**Problem.** Silicon under a native oxide is exposed to WF₆ for $t_e=$ 60 s. Once the oxide is open, tungsten grows by displacement,

$$2\,\mathrm{WF_6(g)}+3\,\mathrm{Si(s)}\rightarrow 2\,\mathrm{W(s)}+3\,\mathrm{SiF_4(g)}.$$

The tungsten thickness $X$ has the limit $X_m=$ 100 nm, and the closure exponent is $n=2$. The model has two assumed parameters: a rate $k=$ 20 nm/s on fully open silicon, and a delay $t_d=$ 10 s during which the oxide blocks all growth. At $t_d$ the whole surface opens at once.

Find (a) the thickness and growth rate at the end of the exposure, (b) the time at which $X$ would reach 95 % of $X_m$ if the exposure were continued for as long as needed, and (c) the gap $X_m-X$ that $n=1/2$ and $n=1$ would leave with the same $k$, $X_m$ and $t_d$.

**Solution, as comments on the rate law**

$$\frac{dX}{dt}=k\left(1-\frac{X}{X_m}\right)^n,\qquad t>t_d,\quad X(t_d)=0.$$

**On "open fraction".** The open fraction is the whole power $(1-X/X_m)^n$, not the bracket alone. Divide the surface into square cells of side $w_0$, each with a square pore of side $w=w_0(1-X/X_m)$. The open fraction is $w^2/w_0^2$, so $n=2$. A slit that narrows in one direction gives $n=1$. The rate law adds the premise that growth is proportional to open area.

**On "integrating".** Let $u=1-X/X_m$, $\tau=t-t_d$ and $\tau_0=X_m/k$. Then $du/d\tau=-u^n/\tau_0$. For $n\neq1$ and $u>0$,

$$\frac{d}{d\tau}u^{1-n}=(1-n)u^{-n}\frac{du}{d\tau}=-\frac{1-n}{\tau_0},$$

and with $u(0)=1$,

$$u^{1-n}=1-(1-n)\frac{\tau}{\tau_0}.$$

For $n=1$ the same step with $\ln u$ gives $u=e^{-\tau/\tau_0}$.

**On "self-limiting".** The word covers three behaviours.

- For $0<n<1$, $u$ reaches zero at $\tau=\tau_0/(1-n)=X_m/[k(1-n)]$. From then on the rate is zero and $X=X_m$; the integrated formula applies up to that moment.
- For $n=1$, the gap $X_mu$ decays exponentially.
- For $n>1$, $u=[1+(n-1)\tau/\tau_0]^{-1/(n-1)}$. This is positive at every finite time, and the gap tends to a fall as $\tau^{-1/(n-1)}$.

$\tau/\tau_0$, the growth time in units of $\tau_0$, is varied in the plot of the relative gap $u$, with $n$ held at 1/2, 1 and 2 on the three curves. The curve for $n=1/2$ reaches zero at $\tau/\tau_0=2$ and stays there, while the one for $n=1$ only approaches zero. For $n=2$ the gap closes so slowly that it is still visible at the right edge.

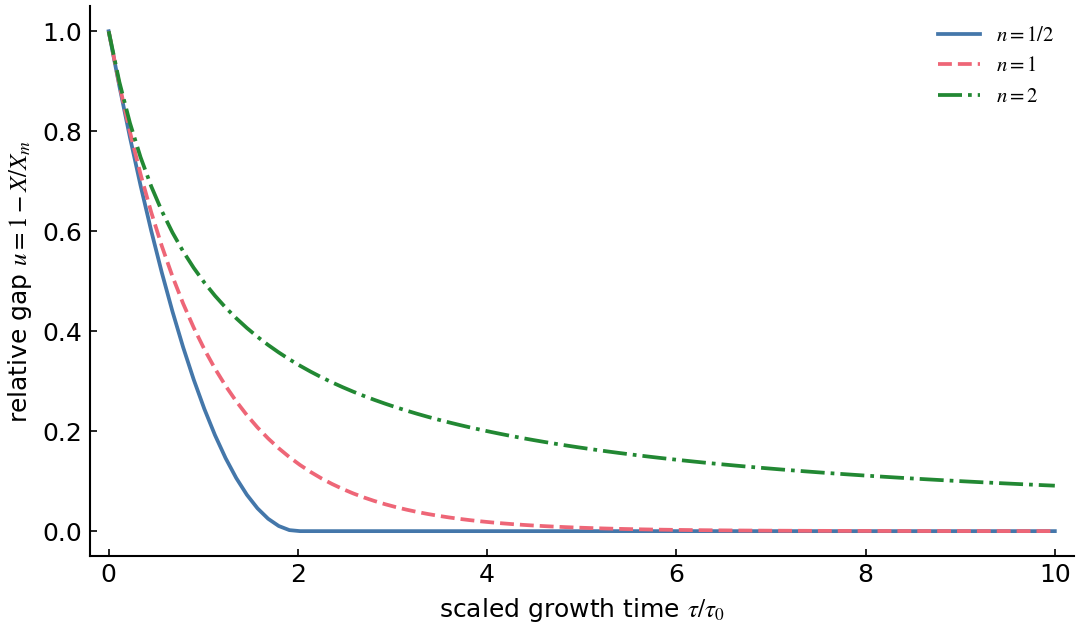

**On the numbers for $n=2$.** Here $u=1/(1+\tau/\tau_0)$, so

$$X=\frac{k\tau}{1+k\tau/X_m}.$$

The time scale is $\tau_0=X_m/k=$ 5 s, and the growth time is $\tau=t_e-t_d=$ 50 s.

(a) The thickness is $X=$ **90.9 nm**, which leaves a gap of 9.09 nm. The open fraction is $u^2=$ 0.826 %, and the rate is $ku^2=$ **0.165 nm/s**.

(b) Setting $X=fX_m$ gives $u=1-f$, hence

$$t=t_d+\tau_0\frac{f}{1-f}.$$

For $f=$ 95 %, $t=$ **105 s** from the start of the exposure, if the exposure is continued beyond $t_e=$ 60 s.

(c) For $n=1/2$ the pores close at $t=t_d+2\tau_0$, before the exposure ends.

| $n$ | Closure time / s | Gap at $t_e$ / nm |
|---|---|---|
| 1/2 | 20 | 0 |
| 1 | none finite | 0.00454 |
| 2 | none finite | 9.09 |

**On "falls as $1/t$".** For $n=2$ the late form of the gap is $X_m\tau_0/\tau=X_m^2/(k\tau)$. It exceeds the full expression by the factor $1+\tau_0/\tau$, here 1.10. The open fraction falls faster than the gap: it tends to $(\tau_0/\tau)^2$. The two agree, because the gap is all the growth still to come:

$$\int_\tau^\infty k\,u^2\,d\tau'=X_m\,u(\tau).$$

**On the oxide delay.** The delay leaves the limiting exponent unchanged, but it shifts the slope of a logarithmic plot against clock time $t$. With $g=X_m-X=X_m\tau_0/(t-t_d+\tau_0)$,

$$\frac{d\ln g}{d\ln t}=-\frac{t}{t-t_d+\tau_0}.$$

At $t_e$ this slope is −1.09, steeper than $-1$ because $t_d>\tau_0$. Equating it to $-1/(n-1)$ would return an apparent $n=$ 1.92 instead of 2. Plotting against $\tau/X$ avoids the logarithm: the solution for $n=2$ rearranges to

$$\frac{\tau}{X}=\frac1k+\frac{\tau}{X_m},$$

so $\tau/X$ against $\tau$ is a straight line with slope $1/X_m$ and intercept $1/k$. The delay must be subtracted before the line is drawn.